# Radius of convergence of the $1/c$ expansion and collapse of the Pauli kinetic energy

I want to find the momenta for which the expansion of the relativistic kinetic energy in powers of $1/c$ converges, and then to see what its two-term truncation, the Pauli kinetic energy, does to a tight Gaussian basis function.

## 1. Premises and conventions

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Energies are in hartree and Gaussian exponents in bohr$^{-2}$. The speed of light is the inverse fine-structure constant, $c$ = 137.036. The letter $p$ stands for the magnitude of the momentum, except where I continue it to complex values.

**Premise 1.** The electron is on the positive-energy branch of the free dispersion relation, and I subtract its rest energy:

$$T(p)=E_p-c^2=c\sqrt{c^2+p^2}-c^2 . \tag{1}$$

**Premise 2.** A function of momentum acts by multiplication in momentum space. For a normalised state,

$$\langle f(p)\rangle=\int f(p)\,|\tilde\psi(\mathbf p)|^2\,d^3p,\qquad \tilde\psi(\mathbf p)=(2\pi)^{-3/2}\int e^{-i\mathbf p\cdot\mathbf r}\psi(\mathbf r)\,d^3r .$$

**Premise 3.** My trial functions are normalised s Gaussians on one centre,

$$g_a(r)=\left(\frac{2a}{\pi}\right)^{3/4}e^{-ar^2},\qquad a>0,$$

and finite linear combinations of them, each multiplied by the same constant spinor.

**Premise 4.** Where a nucleus is present, it is a fixed point charge $Z>0$ at that centre, and the one-electron Pauli Hamiltonian is

$$H_P=\frac{p^2}{2}-\frac{p^4}{8c^2}-\frac{Z}{r}+\frac{\pi Z}{2c^2}\,\delta(\mathbf r)+\frac{Z}{2c^2r^3}\,\mathbf L\cdot\mathbf S . \tag{2}$$

After the nonrelativistic kinetic energy come the mass–velocity, Coulomb, Darwin and spin–orbit terms. I use $H_P$ through its matrix elements between the functions of Premise 3.

## 2. The series and its radius of convergence

With $x=p^2/c^2$, equation (1) reads $T=c^2(\sqrt{1+x}-1)$. The binomial series $\sqrt{1+x}=\sum_{n\ge0}b_nx^n$ has the coefficients

$$b_n=\binom{1/2}{n},\qquad b_0=1,\qquad b_{n+1}=-\frac{2n-1}{2n+2}\,b_n . \tag{3}$$

The recurrence gives $b_1=1/2$, $b_2=-1/8$ and $b_3=1/16$. For $n\ge1$ its factor is negative, so $b_n$ has the sign $(-1)^{n-1}$. The expansion is therefore

$$T(p)=\sum_{n\ge1}b_n\frac{p^{2n}}{c^{2n-2}}=\frac{p^2}{2}-\frac{p^4}{8c^2}+\frac{p^6}{16c^4}-\cdots . \tag{4}$$

**Inside and outside.** By (3), the moduli of successive terms have the ratio

$$\left|\frac{b_{n+1}x^{n+1}}{b_nx^n}\right|=\frac{2n-1}{2n+2}\,|x|\;\longrightarrow\;|x|\qquad(n\to\infty).$$

For $|x|<1$ the ratio test gives absolute convergence. For $|x|>1$ the ratio exceeds one from some $n$ onwards, so the terms do not tend to zero and the series diverges.

**On the boundary.** The ratio test leaves $|x|=1$ open, and I return to the recurrence. For $n\ge1$ it says $(2n+2)|b_{n+1}|=(2n-1)|b_n|$, which I rearrange into a difference:

$$|b_n|=2n|b_n|-2(n+1)|b_{n+1}| .$$

Summed from $n=1$ to $N$, the right side telescopes. Since $2|b_1|=1$,

$$\sum_{n=1}^{N}|b_n|=1-2(N+1)|b_{N+1}|<1 .$$

These partial sums increase and are bounded, so the series converges absolutely on $|x|=1$. By Abel's theorem its sum at $x=1$ is the limit of the function from below, which gives $T(c)=(\sqrt2-1)c^2$. For real momenta I have shown that

$$\boxed{\text{the series (4) converges if and only if } p\le c.} \tag{5}$$

**Where the radius comes from.** The function (1) is smooth for all real $p$, so I look for the obstruction in the complex plane. The radicand factorises:

$$c^2+p^2=(p-ic)(p+ic).$$

Near $p=ic$ the square root is $(p-ic)^{1/2}$ times a nonvanishing analytic factor, and it changes sign on one circuit of that point. The same holds at $p=-ic$. These two branch points are the singularities nearest to the origin. A Taylor series has as its radius that of the largest open disc to which the function continues analytically, and here this is the disc $|p|<c$, in agreement with the ratio test.

Read as a series in $1/c$ at fixed $p>0$, equation (4) has the radius of convergence $1/p$. This shrinks to zero as $p$ grows, so no nonzero value of $1/c$ makes the series converge at all momenta together.

## 3. The truncated series

Let $T_N(p)$ be the sum of the first $N$ terms of (4). It is a polynomial, defined whether or not the series converges, and I can compare it with $T$ at any real momentum. The derivative of order $N+1$ of $\sqrt{1+x}$ is $(N+1)!\,b_{N+1}(1+x)^{-N-1/2}$. Taylor's theorem with the Lagrange remainder then gives, for $p>0$,

$$T(p)-T_N(p)=b_{N+1}\frac{p^{2N+2}}{c^{2N}}\,(1+\xi)^{-N-1/2},\qquad 0<\xi<x . \tag{6}$$

The last factor lies between zero and one. The error thus has the sign of the first omitted term and a smaller modulus, on both sides of $p=c$. Truncations with odd $N$ lie above $T$, and truncations with even $N$ lie below it. In particular,

$$T_2(p)<T(p)<T_1(p)=\frac{p^2}{2}\qquad(p>0). \tag{7}$$

The Pauli kinetic energy is $T_2$. I write it in two ways, by factorising and by completing the square:

$$T_2(p)=\frac{p^2}{2}\left(1-\frac{p^2}{4c^2}\right)=\frac{c^2}{2}-\frac{(p^2-2c^2)^2}{8c^2}. \tag{8}$$

The second form shows that $T_2$ has its maximum, $c^2/2$, at $p=\sqrt2\,c$. The first shows that it vanishes at $p=2c$, is negative for $p>2c$, and tends to $-\infty$ as $p\to\infty$. By contrast, $T(0)=0$ and

$$\frac{dT}{dp}=\frac{cp}{\sqrt{c^2+p^2}}>0\qquad(p>0),$$

so the unexpanded kinetic energy is positive and increasing. I now have three distinct momenta: the series stops converging beyond $c$, its two-term truncation turns over at $\sqrt2\,c$, and that truncation changes sign at $2c$.

Adding further terms in pairs does not remove the fall to $-\infty$. For every even $N$ the leading coefficient $b_N$ is negative, so $T_N$ is unbounded below.

## 4. The Pauli kinetic energy of an s Gaussian

To average (8) I need the momentum distribution of $g_a$. The Fourier integral separates into three Cartesian factors of the form

$$\int_{-\infty}^{\infty}e^{-aX^2-ip_XX}\,dX=\sqrt{\frac{\pi}{a}}\;e^{-p_X^2/4a}.$$

Multiplying them and including the two prefactors, I obtain

$$\tilde g_a(p)=(2\pi a)^{-3/4}e^{-p^2/4a}.$$

The probability density for the magnitude of the momentum is then

$$w_a(p)=4\pi p^2\,\tilde g_a(p)^2=\sqrt{\frac{2}{\pi}}\;a^{-3/2}\,p^2e^{-p^2/2a}. \tag{9}$$

The substitution $v=p^2/2a$ turns each moment into a gamma function:

$$\langle p^{k}\rangle=\frac{2}{\sqrt\pi}(2a)^{k/2}\int_0^\infty v^{(k+1)/2}e^{-v}\,dv=\frac{2}{\sqrt\pi}(2a)^{k/2}\,\Gamma\!\left(\frac{k+3}{2}\right).$$

The case $k=0$ gives one and confirms the normalisation. For $k=1$, and for $k=2n$ with $\Gamma(n+3/2)=(2n+1)!!\,\sqrt\pi/2^{n+1}$, I find

$$\langle p\rangle=2\sqrt{\frac{2a}{\pi}},\qquad \langle p^{2n}\rangle=(2n+1)!!\;a^n . \tag{10}$$

Thus $\langle p^2\rangle=3a$ and $\langle p^4\rangle=15a^2$. I write $t(a)$ for the average of $T$ in $g_a$, and $t_N(a)$ for the average of $T_N$. For the Pauli kinetic energy,

$$\boxed{t_2(a)=\frac{3a}{2}-\frac{15a^2}{8c^2}=\frac{3a}{2}\left(1-\frac{a}{a_*}\right),\qquad a_*=\frac{4c^2}{5}.} \tag{11}$$

This is a downward parabola with zeros at $a=0$ and $a=a_*$. Its maximum lies midway, at $a=2c^2/5$, and has the value $3c^2/10$. **The Pauli kinetic energy of the Gaussian is negative for $a>4c^2/5$**, and it tends to $-\infty$ as $a\to\infty$ while the norm stays equal to one. This absence of a lower bound is what I mean by collapse.

At the threshold the root-mean-square momentum is $\sqrt{3a_*}=\sqrt{12/5}\,c$, which is below the zero $2c$ of $T_2$. The width of the distribution accounts for the difference. The average vanishes when $\langle p^4\rangle=4c^2\langle p^2\rangle$, and by (10) $\langle p^4\rangle=\tfrac53\langle p^2\rangle^2$. The condition is therefore $\langle p^2\rangle=\tfrac35(2c)^2$, whereas a sharp momentum would need $p^2=(2c)^2$.

I also want the probability of a momentum above a chosen value $p_0$. With $u=p_0/\sqrt{2a}$, one integration by parts in (9) gives

$$W(p_0)=\frac{4}{\sqrt\pi}\int_u^\infty s^2e^{-s^2}\,ds=\operatorname{erfc}u+\frac{2u}{\sqrt\pi}\,e^{-u^2}. \tag{12}$$

The integrand is positive, so $W(c)>0$ for every exponent. Every Gaussian has some weight outside the interval of convergence (5).

## 5. The averaged series and the unexpanded average

Averaging (4) term by term with (10) produces the terms

$$\tau_n=b_n\,(2n+1)!!\,\frac{a^n}{c^{2n-2}},$$

of which the first two make up (11). By (3), their successive moduli have the ratio

$$\left|\frac{\tau_{n+1}}{\tau_n}\right|=\frac{(2n-1)(2n+3)}{2n+2}\,\frac{a}{c^2}=\left(2n-\frac{3}{2n+2}\right)\frac{a}{c^2}. \tag{13}$$

This ratio increases with $n$ without bound. Hence the averaged series diverges for every $a>0$: as a series in $1/c$ its radius of convergence is zero. At $n=1$ the ratio is $5a/4c^2=a/a_*$. The condition $a>a_*$ therefore has a second meaning, namely that the terms grow in modulus from the first one onwards.

The remainder formula (6) holds at each momentum, so I may average it with the positive weight (9). The result is

$$|t(a)-t_N(a)|<|\tau_{N+1}|,\qquad t_2(a)<t(a)<\frac{3a}{2}. \tag{14}$$

At fixed $N$ the error, measured in units of $c^2$, is bounded by a constant times $(a/c^2)^{N+1}$. The divergent series is thus an asymptotic expansion of $t(a)$ for $a/c^2\to0$.

To have a value to compare with, I evaluate $t(a)$ without expanding. I put $p=c\sinh(\theta/2)$ and $z=c^2/4a$. Then

$$\frac{p^2}{2a}=z(\cosh\theta-1),\qquad p^2\sqrt{c^2+p^2}\;dp=\frac{c^4}{16}(\cosh2\theta-1)\,d\theta .$$

For $z>0$ the modified Bessel functions have the representation $K_m(z)=\int_0^\infty e^{-z\cosh\theta}\cosh m\theta\,d\theta$ and obey $K_2-K_0=2K_1/z$. It follows that

$$\int_0^\infty p^2\sqrt{c^2+p^2}\,e^{-p^2/2a}\,dp=\frac{c^4e^z}{16}\,[K_2(z)-K_0(z)]=\frac{c^4e^zK_1(z)}{8z}.$$

I multiply by $c\sqrt{2/\pi}\,a^{-3/2}$, insert $a^{-3/2}=8z^{3/2}/c^3$, and subtract the rest energy:

$$t(a)=c^2\left[\sqrt{\frac{2z}{\pi}}\;e^zK_1(z)-1\right],\qquad z=\frac{c^2}{4a}. \tag{15}$$

As the average of a positive function, $t(a)$ is positive. Its growth follows from $p<\sqrt{c^2+p^2}<p+c$, which gives $cp-c^2<T<cp$ for $p>0$. With $\langle p\rangle$ from (10),

$$2c\sqrt{\frac{2a}{\pi}}-c^2<t(a)<2c\sqrt{\frac{2a}{\pi}}. \tag{16}$$

For large exponents the unexpanded average rises as $\sqrt a$, while its Pauli truncation falls as $-a^2$.

The plot below shows the unexpanded average (15), the Pauli average (11) and the nonrelativistic value $3a/2$ against the exponent, with both axes in units of $c^2$, so that no parameter remains. The three curves merge at small $a$, and $t(a)$ lies between the other two, as (14) requires. While $t(a)$ keeps rising, $t_2(a)$ turns over at $a=2c^2/5$ and becomes negative beyond $a_*=4c^2/5$.

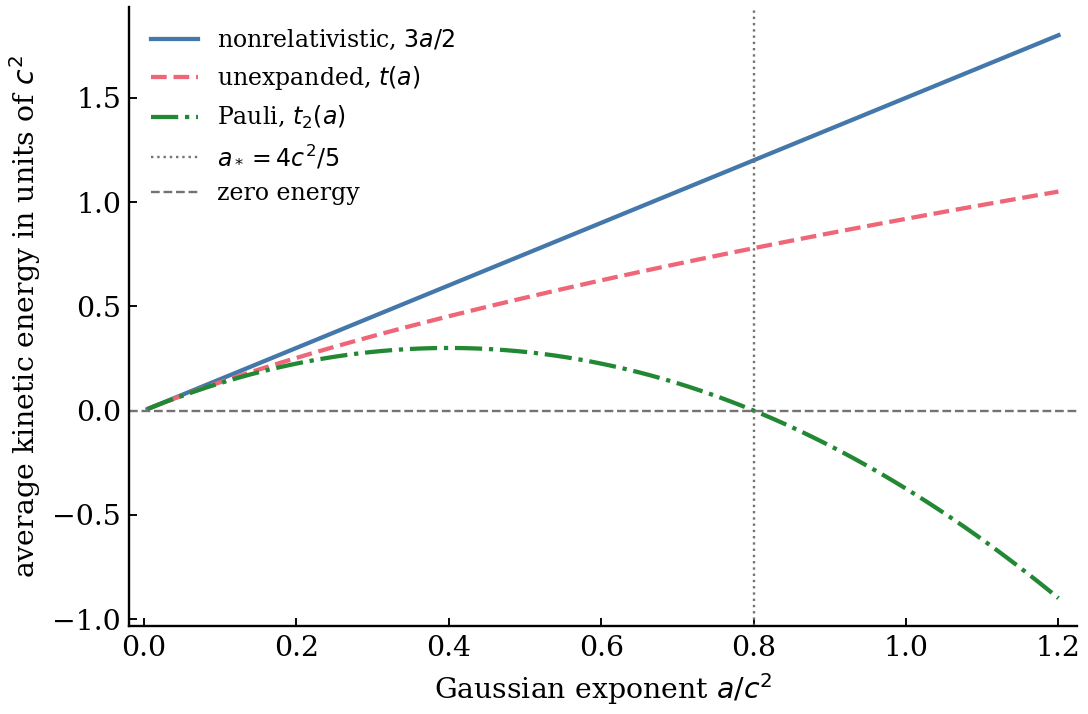

## 6. Adding the nucleus

The Darwin term in (2) is positive, so I have to check whether it stops the fall. The spin–orbit term contributes nothing, because $\mathbf L$ annihilates an s function. The other two averages are

$$\left\langle\frac1r\right\rangle=4\pi\left(\frac{2a}{\pi}\right)^{3/2}\int_0^\infty re^{-2ar^2}dr=2\sqrt{\frac{2a}{\pi}},\qquad \langle\delta(\mathbf r)\rangle=\left(\frac{2a}{\pi}\right)^{3/2}.$$

The Coulomb and Darwin terms together give

$$U(a)=-2Z\sqrt{\frac{2a}{\pi}}+\frac{\pi Z}{2c^2}\left(\frac{2a}{\pi}\right)^{3/2}=-Z\sqrt{\frac{2a}{\pi}}\left(2-\frac{a}{c^2}\right), \tag{17}$$

and the Pauli energy of the Gaussian is

$$E_P(a)=t_2(a)+U(a). \tag{18}$$

The Darwin term grows as $a^{3/2}$ and the mass–velocity term as $a^2$. Consequently $E_P(a)/a^2\to-15/(8c^2)$, and the Pauli energy is unbounded below for every $Z$.

For comparison I keep the Coulomb attraction and restore the unexpanded kinetic energy. The lower bound in (16) gives

$$t(a)-Z\left\langle\frac1r\right\rangle>2(c-Z)\sqrt{\frac{2a}{\pi}}-c^2 .$$

For $Z\le c$ this energy stays above $-c^2$ for all single Gaussians, and adding the positive Darwin term preserves the bound. Within this family and this range of $Z$, the collapse is therefore caused by the truncation of the square root.

## 7. From one function to a basis

Take finitely many Gaussians with distinct exponents $a_k$. They are linearly independent, so their overlap matrix is positive definite. By the Rayleigh–Ritz principle, the lowest root $\varepsilon$ of $\det(H-\varepsilon S)=0$ is the minimum of the energy over their span. Each basis function belongs to that span, and so

$$\varepsilon\le\min_k E_P(a_k). \tag{19}$$

Adding functions cannot raise $\varepsilon$, because it enlarges the set over which I minimise. Along any sequence of such bases whose largest exponent tends to infinity, (18) and (19) force $\varepsilon\to-\infty$.

The matrix elements follow from the averages I already have. For two exponents $a$ and $a'$ I define the overlap, the harmonic mean and the arithmetic mean:

$$S_{aa'}=\left(\frac{2\sqrt{aa'}}{a+a'}\right)^{3/2},\qquad \mu=\frac{2aa'}{a+a'},\qquad \nu=\frac{a+a'}{2}.$$

Comparing exponents and prefactors shows that $g_ag_{a'}=S_{aa'}\,g_\nu^2$ in position space and $\tilde g_a\tilde g_{a'}=S_{aa'}\,\tilde g_\mu^2$ in momentum space. The kinetic terms are multiplications in momentum space and the Coulomb and Darwin terms are local in position space. Hence

$$H_{aa'}=S_{aa'}\,[\,t_2(\mu)+U(\nu)\,]. \tag{20}$$

Setting $1/c=0$ in (20) gives the nonrelativistic matrix.

One exponent above $a_*$ is sufficient for the span to contain a state of negative Pauli kinetic energy. To see whether it is necessary, I take the pair $a$ and $a'=a/q$ with $q>1$, and abbreviate

$$y=\frac{a}{a_*},\qquad \sigma=\frac{2\sqrt q}{1+q},\qquad R=1-\frac{2y}{1+q}.$$

Here $0<\sigma<1$, $S_{aa'}^2=\sigma^3$, $\mu^2=\sigma^2a^2/q$ and $t_2(\mu)=\tfrac32\mu R$. The determinant of the $2\times2$ kinetic matrix is

$$D=t_2(a)\,t_2(a/q)-\sigma^3t_2(\mu)^2=\frac{9a^2}{4q}\left[(1-y)\left(1-\frac yq\right)-\sigma^5R^2\right].$$

Expanding $R^2$ shows that $\sigma^2(1-y)(1-y/q)=R^2-(1-\sigma^2)$, which turns the determinant into

$$D=\frac{9a^2}{4q\sigma^2}\left[(1-\sigma^7)R^2-(1-\sigma^2)\right].$$

As $y$ rises from zero to one, $R$ falls from one to $(q-1)/(q+1)=\sqrt{1-\sigma^2}$. The bracket accordingly falls from the positive value $\sigma^2-\sigma^7$ to the negative value $-\sigma^7(1-\sigma^2)$. It crosses zero once on the way, at

$$y_c=\frac{1+q}{2}\left[1-\sqrt{\frac{1-\sigma^2}{1-\sigma^7}}\,\right]<1 . \tag{21}$$

A real symmetric $2\times2$ matrix with negative determinant has a negative eigenvalue. For $y_ca_*<a<a_*$, a combination of the two Gaussians therefore has negative Pauli kinetic energy although each function alone has a positive one. The condition $a>a_*$ is sufficient but not necessary in a basis.

The convergence result (5) and the shape (8) rest on Premise 1. The thresholds (11) and (21) need Premises 2 and 3 as well and do not involve the nuclear charge. Equations (17) to (20) also use the point nucleus of Premise 4.

## 8. Numerical illustration: the tightest s exponent of a carbon basis

I consider an s basis for a carbon site in silicon carbide and reduce the site to a model: one electron and a point nucleus with $Z$ = 6, without neighbours. I assume an uncontracted basis of twelve functions with exponents $a_k=a_1/q^{k-1}$. The tightest exponent is assumed to be $a_1$ = 40000 bohr$^{-2}$, and the assumed ratio is $q$ = 3. All the results below belong to this model.

The threshold (11) is $a_*$ = 15023 bohr$^{-2}$, so $a_1/a_*$ = 2.66. The root-mean-square momentum of the tightest function is 2.53 times $c$. By (12), 92.6 per cent of its momentum distribution lies beyond $c$, where the series diverges, and 59.8 per cent lies beyond $2c$, where $T_2$ is negative. Its energies are as follows.

| Quantity for the tightest function | Value (hartree) |
|---|---|
| Nonrelativistic kinetic energy $\tau_1$ | 60000 |
| Mass–velocity term $\tau_2$ | -159754 |
| Next term $\tau_3$ | 1.19 × 10⁶ |
| Pauli kinetic energy $t_2$, from (11) | -99754 |
| Unexpanded kinetic energy $t$, from (15) | 29467 |
| Coulomb plus Darwin energy $U$, from (17) | 125 |
| Pauli energy $E_P$, from (18) | -99630 |

The terms grow in modulus from the start, as (13) requires for $a_1>a_*$. The unexpanded value lies between $t_2$ and $\tau_1$, as (14) requires, and the Pauli value has the opposite sign. The sum $U$ is positive but cancels less than one per cent of the negative kinetic energy.

Finally I solve the eigenvalue problem with the matrix (20), first in the full basis and then with the tightest one or two functions removed. Exponents are in bohr$^{-2}$ and energies in hartree.

| Functions kept | Largest exponent | Its $t_2$ | Lowest nonrelativistic root | Lowest Pauli root |
|---|---|---|---|---|
| 12 | 40000 | -99754 | -17.9994 | -345831 |
| 11 | 13333 | 2250 | -17.9994 | -12531 |
| 10 | 4444 | 4694 | -17.9989 | -18.0080 |

In all three bases the nonrelativistic root lies above the hydrogenic ground-state energy, $-Z^2/2$ = -18 hartree, and within one part in a thousand of it. In the full basis the Pauli root lies below $E_P(a_1)$, in agreement with (19).

With eleven functions every exponent is below $a_*$. The largest still exceeds the pair threshold (21), which for this ratio is $y_ca_*$ = 11188 bohr$^{-2}$, and the Pauli root is negative with more than a hundred times the hydrogenic magnitude. With ten functions the largest exponent is below both thresholds, the Pauli kinetic matrix is positive definite, and the lowest Pauli root is within one per cent of the nonrelativistic one.